# Minimum resist thickness in a trilayer stack: solution key

## Problem

A metal-oxide resist of thickness $H_R$ lies on a spin-on glass (the silicon layer) of thickness $H$. The glass lies on amorphous carbon of thickness $H_C=$ 60 nm. The pattern is transferred in two etch steps.

- **Step 1** etches the glass through the openings in the resist. The glass etches at rate $r_G$ and the resist at rate $r_R$.
- **Step 2** etches the carbon through the openings in the glass. The carbon etches at rate $q_C$ and the glass at rate $q_G$.

The selectivities are

$$S_1=\frac{r_G}{r_R},\qquad S_2=\frac{q_C}{q_G}.$$

A fractional overetch $o$ means that a step runs for $(1+o)$ times the time needed to clear its layer. The overetches are $o_1\ge 0$ in step 1 and $o_2\ge 0$ in step 2. A resist thickness $m\ge 0$ must remain at the end of step 1.

The glass thickness $H$ may be chosen freely. Show by two different methods that the smallest resist thickness that opens the carbon is

$$\boxed{H_{R,\min}=\frac{H_C(1+o_1)(1+o_2)}{S_1S_2}+m}$$

Then evaluate it for a model stack and state what each method assumes. (20 marks)

**Premises common to both methods.** All rates are constant in time, and films thin vertically. Resist left after step 1 is stripped before step 2 without loss of glass, so it gives no protection in step 2. Carbon removed from the openings during the overetch of step 1 is not credited: step 2 is timed for the full thickness $H_C$. A mask that reaches zero thickness at the very end of a step counts as having lasted.

## Method 1: time budget, worked backwards (6 marks)

The method starts from the last layer to be opened and asks what each mask must supply.

**Carbon step.** Clearing the carbon takes $H_C/q_C$. With overetch, step 2 lasts

$$t_2=\frac{(1+o_2)H_C}{q_C}.$$

During this time the top of the glass mask loses

$$q_Gt_2=\frac{q_G}{q_C}(1+o_2)H_C=\frac{(1+o_2)H_C}{S_2}.$$

The resist is required to cover the glass throughout step 1, so the glass enters step 2 with its full thickness $H$. It lasts through step 2 if

$$H\ge H_{\min}=\frac{(1+o_2)H_C}{S_2}. \tag{1}$$

**Glass step.** Clearing the glass takes $H/r_G$. With overetch, step 1 lasts

$$t_1=\frac{(1+o_1)H}{r_G},$$

and the resist loses

$$r_Rt_1=\frac{(1+o_1)H}{S_1}.$$

A thickness $m$ must be left, so

$$H_R\ge\frac{(1+o_1)H}{S_1}+m. \tag{2}$$

**Combination.** The right side of (2) increases with $H$. Its smallest value therefore belongs to the smallest glass thickness that (1) permits. Setting $H=H_{\min}$ gives

$$H_{R,\min}=\frac{1+o_1}{S_1}\,\frac{(1+o_2)H_C}{S_2}+m,$$

which is the stated result. The margin $m$ is added after the selectivities have been applied, because it is resist that is not consumed.

## Method 2: the deepest carbon that a given resist can open (8 marks)

This method runs forwards. It fixes the resist, lets the glass thickness vary, and finds the greatest carbon thickness that can be opened. Take $m=0$ first and write $h$ for the resist thickness. The resist is now allowed to run out during step 1, in which case the glass beneath it begins to thin.

**Clearing time of a masked column.** Under the conditions of step 1, the resist and glass above the carbon would be removed completely in the time

$$T_0=\frac{h}{r_R}+\frac{H}{r_G}.$$

Removing a thickness $dz$ of a film with rate $r$ takes $dz/r$ and lowers the remaining clearing time by the same amount. The remaining clearing time thus falls by one second per second, whichever film is at the top. At the end of step 1 it is

$$T=T_0-t_1=\frac{h}{r_R}+\frac{H}{r_G}-\frac{(1+o_1)H}{r_G}=\frac{h}{r_R}-\frac{o_1H}{r_G},$$

where a negative value means that the column was cleared before the step ended.

**Surviving glass.** If $T\ge H/r_G$, the glass is intact and has thickness $H$. If $0\le T<H/r_G$, the resist is gone and glass of thickness $r_GT=S_1h-o_1H$ is left. If $T<0$, no glass is left. The surviving thickness is therefore

$$\sigma(H)=\max\bigl[0,\ \min\,(H,\ S_1h-o_1H)\bigr]. \tag{3}$$

**Upper bound.** The smaller of two numbers cannot exceed any weighted mean of them. Choose the weights $o_1/(1+o_1)$ and $1/(1+o_1)$, which are non-negative and sum to 1:

$$\min(H,\ S_1h-o_1H)\le\frac{o_1H+(S_1h-o_1H)}{1+o_1}=\frac{S_1h}{1+o_1}.$$

The glass thickness has cancelled, so the bound holds for every $H$. It is reached when the two numbers are equal:

$$H^*=\frac{S_1h}{1+o_1},\qquad \sigma(H^*)=H^*. \tag{4}$$

**Carbon opened.** Surviving glass of thickness $\sigma$ lasts for a time $\sigma/q_G$ in step 2. Carbon of thickness $D$ needs the time $(1+o_2)D/q_C$. Equating the two times gives the greatest carbon thickness that this glass can open:

$$D=\frac{S_2\,\sigma}{1+o_2}. \tag{5}$$

With the greatest $\sigma$ from (4),

$$D_{\max}(h)=\frac{S_1S_2\,h}{(1+o_1)(1+o_2)}.$$

This increases with $h$. The carbon layer can be opened if and only if $D_{\max}(h)\ge H_C$, that is, if

$$h\ge\frac{H_C(1+o_1)(1+o_2)}{S_1S_2}.$$

**Margin.** Now let $m>0$ and let the total resist thickness be $H_R$. For a thickness $m$ of resist to remain over intact glass, the remaining clearing time must satisfy

$$\frac{H_R}{r_R}-\frac{o_1H}{r_G}\ge\frac{m}{r_R}+\frac{H}{r_G}.$$

Multiplication by $r_G$ and rearrangement give

$$H\le\frac{S_1(H_R-m)}{1+o_1}.$$

The glass is intact, so $\sigma=H$, and its greatest value is that of (4) with $h=H_R-m$. The condition on $h$ then becomes

$$H_R-m\ge\frac{H_C(1+o_1)(1+o_2)}{S_1S_2},$$

and equality gives the stated result.

## Evaluation for a model stack (3 marks)

Assume $S_1=$ 2, $S_2=$ 10, $o_1=$ 0.25, $o_2=$ 0.4 and $m=$ 5 nm. These are model parameters, so the thicknesses below belong to the model.

1. Equation (1) gives a glass thickness $H_{\min}=$ 8.40 nm.
2. The resist consumed in step 1 is $(1+o_1)H_{\min}/S_1=$ 5.25 nm.
3. Adding the margin gives $H_{R,\min}=$ 10.25 nm.

The optimum in Method 2 can be checked with no margin. Hold the resist at $h=$ 5.25 nm and compare three glass thicknesses by means of (3) and (5):

| Glass before step 1 (nm) | Glass after step 1 (nm) | Greatest carbon thickness opened (nm) |
|---:|---:|---:|
| 6 | 6 | 42.9 |
| 8.40 | 8.40 | 60 |
| 12 | 7.50 | 53.6 |

The first glass layer is intact after step 1 but too thin for step 2. The third takes so long to clear that the resist runs out and the glass mask is thinned. The middle layer opens the full carbon thickness with the same resist.

The greatest carbon thickness opened, $D$, is compared with the layer thickness $H_C=$ 60 nm as the glass thickness $H$ varies, with the resist held at $h=$ 5.25 nm, no margin, and the selectivities and overetches of the model stack. The curve reaches $H_C$ only at $H_{\min}=$ 8.40 nm. It falls more gently on the thick-glass side than on the thin-glass side.

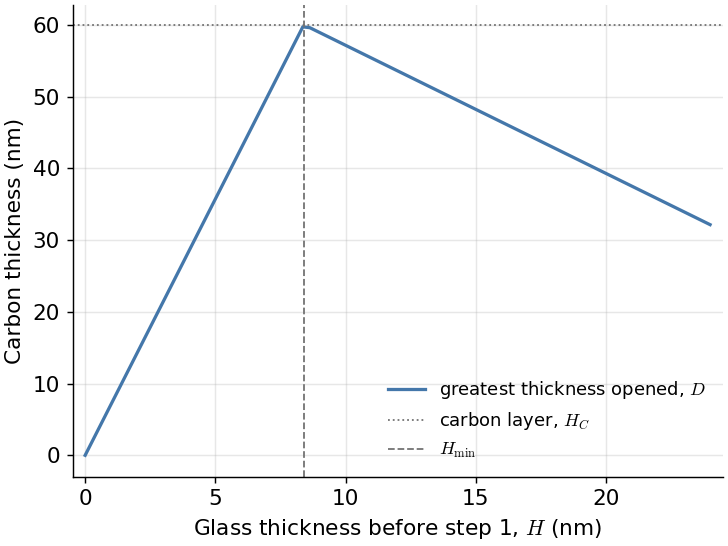

## What each method assumes (3 marks)

**Method 1** requires the resist to last through step 1, even when $m=0$. It compares the glass rate in the openings with the resist rate on top of the mask. The rate at which glass would etch on top of the mask in step 1 does not enter, because that glass stays covered.

**Method 2**, for $m=0$, drops the requirement that the resist lasts. In its place it assumes that glass exposed on top of the mask etches in step 1 at the same rate $r_G$ as glass in the openings. This assumption enters through the term $H/r_G$ in $T_0$. For $m>0$ the margin itself keeps the glass covered, and the assumption is no longer needed.

The difference shows when the glass thickness is prescribed instead of chosen. For $m=0$ and $H\ge H_{\min}$, Method 1 demands

$$h\ge\frac{(1+o_1)H}{S_1},$$

whereas Method 2 demands that the surviving glass be at least $H_{\min}$, so that

$$S_1h-o_1H\ge H_{\min}\quad\Longrightarrow\quad h\ge\frac{H_{\min}+o_1H}{S_1}.$$

For a prescribed glass thickness of 12 nm in the model stack, these conditions give 7.50 nm and 5.70 nm. The first exceeds the second by $(H-H_{\min})/S_1$, the resist that would have kept the expendable part of the glass covered. At $H=H_{\min}$ this difference vanishes, and both conditions give

$$h=\frac{(1+o_1)H_{\min}}{S_1}=\frac{H_C(1+o_1)(1+o_2)}{S_1S_2}.$$